Dear colleague,

Your rinse water carries 1 ppm of dissolved novolac and leaves the wafer at 2000 rpm. Part of the novolac is thrown off with the water, and the rest stays behind when the water evaporates. My question to you is how the residue responds, in sign and in size, when one condition is changed and the others are kept:

(a) The speed is doubled to 4000 rpm, with the evaporation rate held fixed.
(b) The speed is doubled, and the evaporation rate follows the gas flow that the wafer drives.
(c) The relative humidity is raised from 40 % to 80 %.
(d) The novolac content is raised to 10 ppm.
(e) The water film at the start is twice as thick.
(f) The rinse is warmer.
(g) The speed is doubled, but late in the drying.

THE RESULT TO REASON FROM

Take a flat wafer with angular speed ω and a uniform water film of thickness h. The water is Newtonian with kinematic viscosity ν. It sticks to the wafer and feels no shear at its free surface. Viscous and centrifugal forces balance; gravity, inertia and surface-tension gradients are left out. At radius r and height z the radial velocity is then

u = (ω²r/ν)(hz − z²/2).

Integrated over the height, this gives a volume flow ω²rh³/(3ν) per unit length of circumference. Its divergence is the same at every radius, so a uniform film stays uniform. Let e be the volume of water evaporated per area and time, also uniform and constant. The film thins as

dh/dt = −Kh³ − e, with K = 2ω²/(3ν).

The two losses are equal at the thickness

hₑ = (e/K)^(1/3) = [3νe/(2ω²)]^(1/3).

Now follow the novolac. Let φ be its volume fraction (ppm here means parts per million by volume), φ₀ its starting value, and s = φh its volume per area. It is mixed evenly through the film depth, does not evaporate, and does not adsorb while liquid flows. Outflow removes it at the rate ds/dt = −Kh²s. Division by dh/dt eliminates time:

d(ln s)/dh = h²/(h³ + hₑ³).

Starting from thickness h₀ with s = φ₀h₀, we get

s(h) = φ₀h₀ [(h³ + hₑ³)/(h₀³ + hₑ³)]^(1/3).

The water is gone when h has shrunk to s itself. At that point (h/hₑ)³ is of order φ₀³, so for a dilute rinse we may set h = 0. The residue R, a mean thickness equal to novolac volume per area, is

R = φ₀hₑ / [1 + (hₑ/h₀)³]^(1/3),

and for h₀ ≫ hₑ it becomes

R = φ₀hₑ.

The prefactor is 1, although the handover from spin-off to evaporation is gradual. Two effects cancel. When a film that started thick reaches hₑ, evaporation has already enriched the novolac by the factor 2^(1/3). From there on, outflow still removes novolac, and it reduces s by the same factor 2^(1/3).

THE REFERENCE CASE

For the water I take an assumed viscosity ν = 0.01 cm²/s and an assumed evaporation rate e = 200 nm/s at the reference speed and humidity. The numbers below are therefore the model's. They give hₑ = 1.90 µm and R = 1.90 pm. Such a mean thickness is a statement about volume: the novolac left on one square micrometre, gathered into one cube, would have an edge of 12.4 nm.

The constant viscosity deserves a check, since the novolac becomes concentrated at the end. At h = hₑ/10 its content is 10.0 ppm, and the outflow still to come would remove 0.033 % of what is there. If the liquid thickens after that point while e stays the same, the outflow weakens, and R changes by no more than this fraction.

PREDICTION BY REASONING

(a) Doubling the speed makes spin-off four times as fast at a given thickness. Evaporation takes over at a smaller thickness, so the residue falls. It falls by less than half: spin-off goes as h³, and halving h would cost a factor 8 where a factor 4 has been gained.

(b) The faster wafer also drives more gas across the film and speeds up evaporation. This moves the handover back towards larger thickness. The residue should still fall if evaporation gains less than the factor 4 of spin-off, but by less than in (a).

(c) Moister air slows evaporation. The film stays wet longer, which might suggest more time for novolac to settle on the wafer. In this model the added time serves the outflow, which carries more novolac away. The residue falls while the drying time rises.

(d) At these contents the novolac does not alter the flow in the model. Every volume of water follows the same course with ten times the load, so the residue rises tenfold.

(e) Twice the water brings twice the novolac, but the added water passes through the thick stage, where spin-off dominates. The residue should rise slightly, far short of doubling.

(f) Suppose warming lowers the viscosity and raises the evaporation rate. The first change favours spin-off, the second evaporation. The sign follows from the product νe: the residue rises if e gains by a larger factor than ν loses.

(g) A higher speed can act on the novolac that outflow has yet to remove. The later the change, the smaller the benefit, and near the end of drying it vanishes.

PREDICTION BY CALCULATION

Except in (e), I use the limit h₀ ≫ hₑ. There

R ∝ φ₀ (νe)^(1/3) ω^(−2/3).

(a) With e fixed, doubling ω multiplies R by 2^(−2/3) = 0.630. The residue falls by 37.0 %, to 1.20 pm.

(b) Let the gas flow be laminar and driven by the wafer alone, with still gas far away, and let vapour transport through this gas limit evaporation. The gas layer then has a thickness proportional to ω^(−1/2), so at a fixed vapour-pressure difference e ∝ ω^(1/2). Inserted above, this gives R ∝ ω^(1/6 − 2/3) = ω^(−1/2). Doubling the speed multiplies R by 0.707, a fall of 29.3 %, to 1.34 pm.

(c) Define relative humidity as the ambient vapour pressure divided by the saturation pressure at the film temperature, and keep that temperature and the gas flow fixed. With vapour transport as the limit, e is proportional to one minus the relative humidity. Your change cuts e to one third. The residue is multiplied by 3^(−1/3) = 0.693, a fall of 30.7 %. The drying time follows from dh/dt. For a thick starting film it is

t = (hₑ/e) ∫₀^∞ dx/(1 + x³) = 2πhₑ/(3√3 e),

where x = h/hₑ. Since hₑ ∝ e^(1/3), t ∝ e^(−2/3), and t grows from 11.5 s to 23.9 s. The wafer dries more slowly and ends cleaner.

(d) R is proportional to φ₀, so it rises to 19.0 pm.

(e) Here the full formula with h₀ is needed. Let the assumed starting thickness be 10 µm, and double it. The novolac brought in doubles, while R rises by 0.20 %. This small change also shows why the limit h₀ ≫ hₑ serves for the other cases.

(f) Let warming multiply ν by an assumed factor 0.8 and e by an assumed factor 1.5. The product νe is multiplied by 1.2, and R by the cube root of that, 1.06. The residue rises by 6.3 %. With the same viscosity factor, the sign would change if e were multiplied by less than 1.25.

(g) Let the speed double when the film has thinned to h = xhₑ, where hₑ is the value at the original speed, and keep e fixed. Above this thickness the novolac follows the old course. Below it, K is four times as large, and d(ln s)/dx changes from x²/(1 + x³) to 4x²/(1 + 4x³). Integration from 0 to x gives the ratio of the new residue to the old one:

R_new/R_old = [(1 + x³)/(1 + 4x³)]^(1/3).

For three moments of the change this yields:

At h = 3hₑ: ratio 0.636
At h = hₑ: ratio 0.737
At h = hₑ/3: ratio 0.967

For large x the ratio tends to 2^(−2/3), the answer to (a); for small x it tends to 1. The time a thick film takes to come down to hₑ is (hₑ/e)[π/(3√3) − (ln 2)/3] = 3.55 s, out of the 11.5 s of the whole drying. A speed step meant to lower the residue therefore belongs in the early part of the spin, even though most of the drying time is still to come at hₑ.

The thickness x = h/hₑ at which the speed is doubled runs along the horizontal axis, so drying proceeds from right to left; the curve shows R_new/R_old with ν and e held fixed. The ratio stays close to its lower limit while the film is thick and climbs towards 1 once the film is thinner than hₑ. A change made at hₑ itself still brings 71 % of the full reduction.

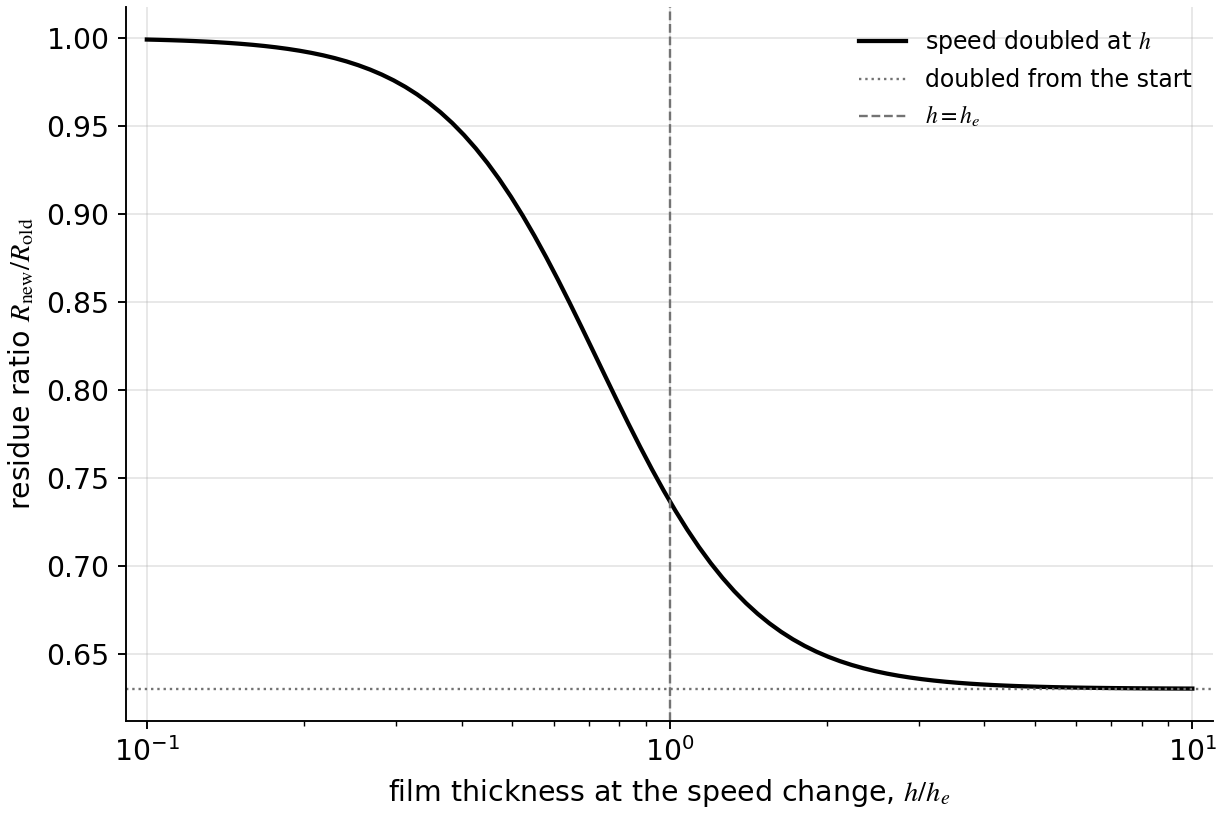

WHAT IT TAKES TO HALVE THE RESIDUE

The same exponents answer the reverse question. To halve R by one change alone, you can halve the novolac content or cut the evaporation rate to one eighth. By speed, you need 5660 rpm if e stays fixed, and four times the present speed if e grows as ω^(1/2). In this model a factor gained in the purity of the water passes in full to the residue, while the same factor gained in the evaporation rate passes as its cube root.

Yours,
the theorist